Question: Fourth-order Born–Oppenheimer energy of a diatomic, with HCl as the example

I expand the energy of a diatomic in a ¹Σ state in powers of κ = (mₑ/μ)^¼, where mₑ is the electron mass and μ the reduced mass of the nuclei. Near the minimum Rₑ the electronic energy is U(Rₑ) + V, with V = a₀x²(1 + a₁x + a₂x²) and x = (R − Rₑ)/Rₑ. The electronic energy is of order κ⁰ and the harmonic vibration of order κ². What is the complete κ⁴ term, at which orders do the vibration–rotation constant αₑ and centrifugal distortion enter, and what does this give for HCl?

Answer

With Bₑ = ħ²/(2μRₑ²), an energy, the κ⁴ term is

E₄ = BₑJ(J+1) + (3Bₑ/2)(a₂ − 5a₁²/4)(v+½)² + (Bₑ/8)(3a₂ − 7a₁²/4) + C(Rₑ).

Here C is the diagonal correction defined in Problem 1. The constant αₑ enters at κ⁶ and centrifugal distortion at κ⁸. Five problems build this up. Their premises are an isolated, nondegenerate ¹Σ state, a minimum with a₀ > 0, fixed v and J, and a fixed ratio M₁/M₂ of the nuclear masses as κ → 0. The Hamiltonian is nonrelativistic, and all series are asymptotic.

PROBLEM 1. Find the equation for the nuclear motion that is sufficient through order κ⁴.

Solution. Measure the electron positions from the centre of mass of the nuclei and set the total momentum to zero. The nuclear centre of mass then carries the momentum −Σpᵢ, so H = Hₑ + T with

T = −(ħ²/2μ)∇² + (Σpᵢ)²/[2(M₁+M₂)].

∇ acts on the internuclear vector R, and Hₑ holds the electronic kinetic energy and all Coulomb terms. Let φ be the real, normalised electronic function, with Hₑφ = Uφ. Differentiating ⟨φ|φ⟩ = 1 gives

⟨φ|∇φ⟩ = 0 and ⟨φ|∇²φ⟩ = −⟨∇φ|∇φ⟩.

Projecting Hφχ = Eφχ on φ therefore yields

[−(ħ²/2μ)∇² + U + C]χ = Eχ,
C(R) = (ħ²/2μ)⟨∇φ|∇φ⟩ + ⟨φ|(Σpᵢ)²|φ⟩/[2(M₁+M₂)].

A Σ function φ is unchanged when electrons and nuclei rotate together, so χ = u(R)Y_JM/R carries the total angular momentum J. In the variable x,

−Bₑu″ + [V + BₑJ(J+1)/(1+x)² + C]u = [E − U(Rₑ)]u.

The largest coupling to another electronic state k is −(ħ²/μ)⟨φₖ|∇φ⟩·∇χ. The prefactor is of order κ⁴. The vibrational width is of order κ (Problem 2), so the derivative of χ contributes κ⁻¹ and the coupling is of order κ³. Its second-order energy, with an electronic gap of order κ⁰, is of order κ⁶. The one-state equation therefore suffices through κ⁴.

PROBLEM 2. Scale the vibrational coordinate so that the orders in κ become visible.

Solution. Put x = λq with λ = (Bₑ/a₀)^¼. Since Bₑ ∝ κ⁴ while a₀ does not depend on κ, λ ∝ κ. Both Bₑ/λ² and a₀λ² equal √(a₀Bₑ). With ħω = 2√(a₀Bₑ) and p = −i d/dq,

−Bₑ d²/dx² + V = ħω[(p² + q²)/2 + (λa₁/2)q³ + (λ²a₂/2)q⁴].

The harmonic part gives ħω(v+½), of order κ². A further identity used below is

ħωλ² = 2Bₑ.

Changing the signs of q and λ together leaves x, and hence the whole one-state equation, unchanged. The spectrum is thus the same for λ and −λ at fixed ħω, Bₑ and C, and no odd power of λ appears in the energy. A further term a₀a₃x⁵ in V would be of order κ⁵ and a term a₀a₄x⁶ of order κ⁶. The first has no diagonal element and contributes from κ⁶ on through its product with the cubic term, so neither changes E₄.

PROBLEM 3. Find the anharmonic energy of order κ⁴.

Solution. Write n = v + ½. From

q|v⟩ = √((v+1)/2)|v+1⟩ + √(v/2)|v−1⟩

it follows that

q²|v⟩ = ½√((v+1)(v+2))|v+2⟩ + n|v⟩ + ½√(v(v−1))|v−2⟩.

The squared norm of this vector is ⟨q⁴⟩ = 3n²/2 + 3/8. The quartic term contributes in first order

ħω(λ²a₂/2)⟨q⁴⟩ = Bₑa₂(3n²/2 + 3/8).

The cubic term has no diagonal element and contributes in second order. Applying q once more gives the squared elements of q³:

to v+3: (v+1)(v+2)(v+3)/8
to v+1: 9(v+1)³/8
to v−1: 9v³/8
to v−3: v(v−1)(v−2)/8

The denominators, in units of ħω, are −3, −1, +1 and +3. The sum is

S = −(v+1)(v+2)(v+3)/24 − 9(v+1)³/8 + 9v³/8 + v(v−1)(v−2)/24
= −(30n² + 7/2)/8.

Its prefactor is ħω(λa₁/2)² = Bₑa₁²/2, so the cubic energy is −Bₑa₁²(15n²/8 + 7/32). Adding the two contributions,

E_anh = (3Bₑ/2)(a₂ − 5a₁²/4)n² + (Bₑ/8)(3a₂ − 7a₁²/4).

Check with the Morse potential D(1 − e^(−bx))². Its expansion has a₀ = Db², a₁ = −b and a₂ = 7b²/12. The formula then gives −Bₑb²n² and a vanishing constant, in agreement with the Morse levels ħωn − Bₑb²n².

PROBLEM 4. Add rotation and the diagonal correction, and locate αₑ and centrifugal distortion.

Solution. Expand the rotational term:

BₑJ(J+1)/(1+x)² = BₑJ(J+1)(1 − 2λq + 3λ²q² − …).

The leading part, BₑJ(J+1), is of order κ⁴. The diagonal correction is C(Rₑ) + C′(Rₑ)Rₑλq + …, with C of order κ⁴. Its slope term is of order κ⁵ and has no diagonal element. Its product with the cubic term, which is of order κ³, gives an energy κ⁵κ³/κ² = κ⁶. Hence C(Rₑ) alone survives at κ⁴, and the sum with E_anh is the E₄ stated at the top.

The energy proportional to nJ(J+1) has two sources. Since ⟨q²⟩ = n, the quadratic part gives

3BₑJ(J+1)λ²n = (6Bₑ²/ħω)nJ(J+1).

The cross term of −2BₑJ(J+1)λq with the cubic term contains the second-order sum

2[−3(v+1)²/4 + 3v²/4] = −3n,

and gives (6Bₑ²a₁/ħω)nJ(J+1). With the convention that this energy is −αₑnJ(J+1),

αₑ = −6Bₑ²(1 + a₁)/ħω, of order κ⁸/κ² = κ⁶.

The linear rotational term taken twice has the sum −(v+1)/2 + v/2 = −½. Its energy is −Dₑ[J(J+1)]² with

Dₑ = 4Bₑ³/(ħω)², of order κ¹²/κ⁴ = κ⁸.

PROBLEM 5. Evaluate E₄ for a model of ¹H³⁵Cl, and find the interval from v = 0, J = 0 to v = 1, J = 1 through order κ⁴.

Solution. The given nuclear masses are 1.007 amu and 34.96 amu. The other parameters are assumed: Rₑ = 1.3 Å, a₀ = 26 eV, a₁ = −2.4, a₂ = 3.7 and C(Rₑ) = 0.2 eV. The results are therefore those of the model. Energies are divided by hc and quoted in cm⁻¹.

The masses give μ = 0.9788 amu and κ = 0.154. Then:

Bₑ = 10.19 cm⁻¹
ħω = 2923.7 cm⁻¹
coefficient of (v+½)²: -53.50 cm⁻¹
constant (Bₑ/8)(3a₂ − 7a₁²/4): 1.30 cm⁻¹
C(Rₑ) = 1613.1 cm⁻¹

Inserting the quantum numbers,

E₄(v=0, J=0) = 1601.0 cm⁻¹
E₄(v=1, J=1) = 1514.4 cm⁻¹

The constant and C(Rₑ) are the same for both levels and cancel in the difference:

ΔE = ħω + 2Bₑ + 3Bₑ(a₂ − 5a₁²/4) = 2837.1 cm⁻¹.

The κ⁴ part of this interval is -86.6 cm⁻¹. It is negative because the anharmonic lowering exceeds the rotational energy 2Bₑ.

The constants that enter later are αₑ = 0.298 cm⁻¹, of order κ⁶, and Dₑ = 4.95 × 10⁻⁴ cm⁻¹, of order κ⁸. In this model they follow the order Bₑ > αₑ > Dₑ.

Problem 4's assignment of αₑ to κ⁶ and of centrifugal distortion to κ⁸ is illustrated by plotting both constants, with ħω and Bₑ, against κ as the reduced mass varies. Rₑ = 1.3 Å, a₀ = 26 eV, a₁ = −2.4 and a₂ = 3.7 are held fixed. On the logarithmic axes each constant is a straight line whose slope is its order in κ, so the lines move further apart as κ decreases.

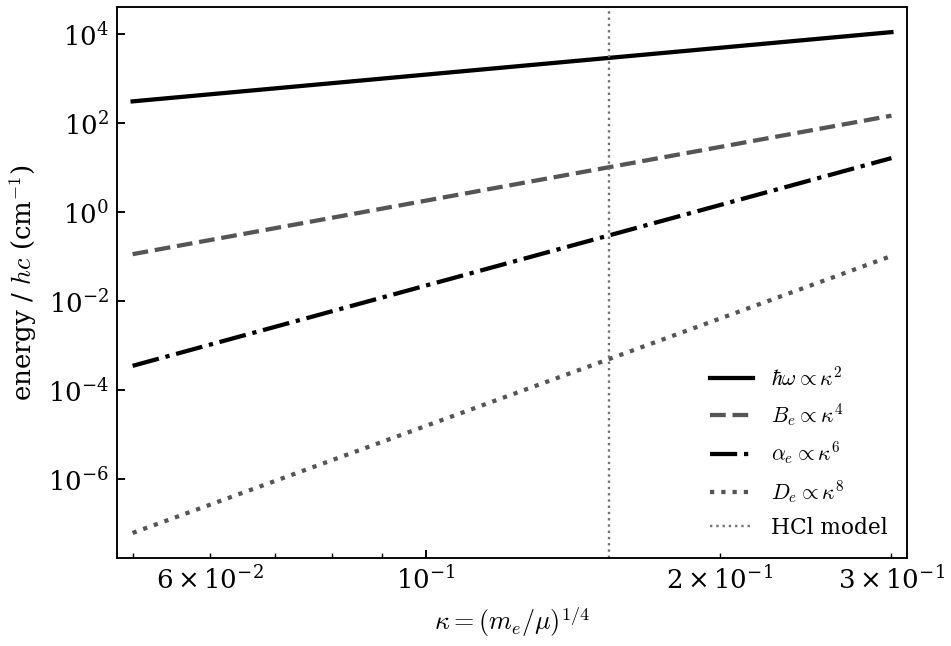

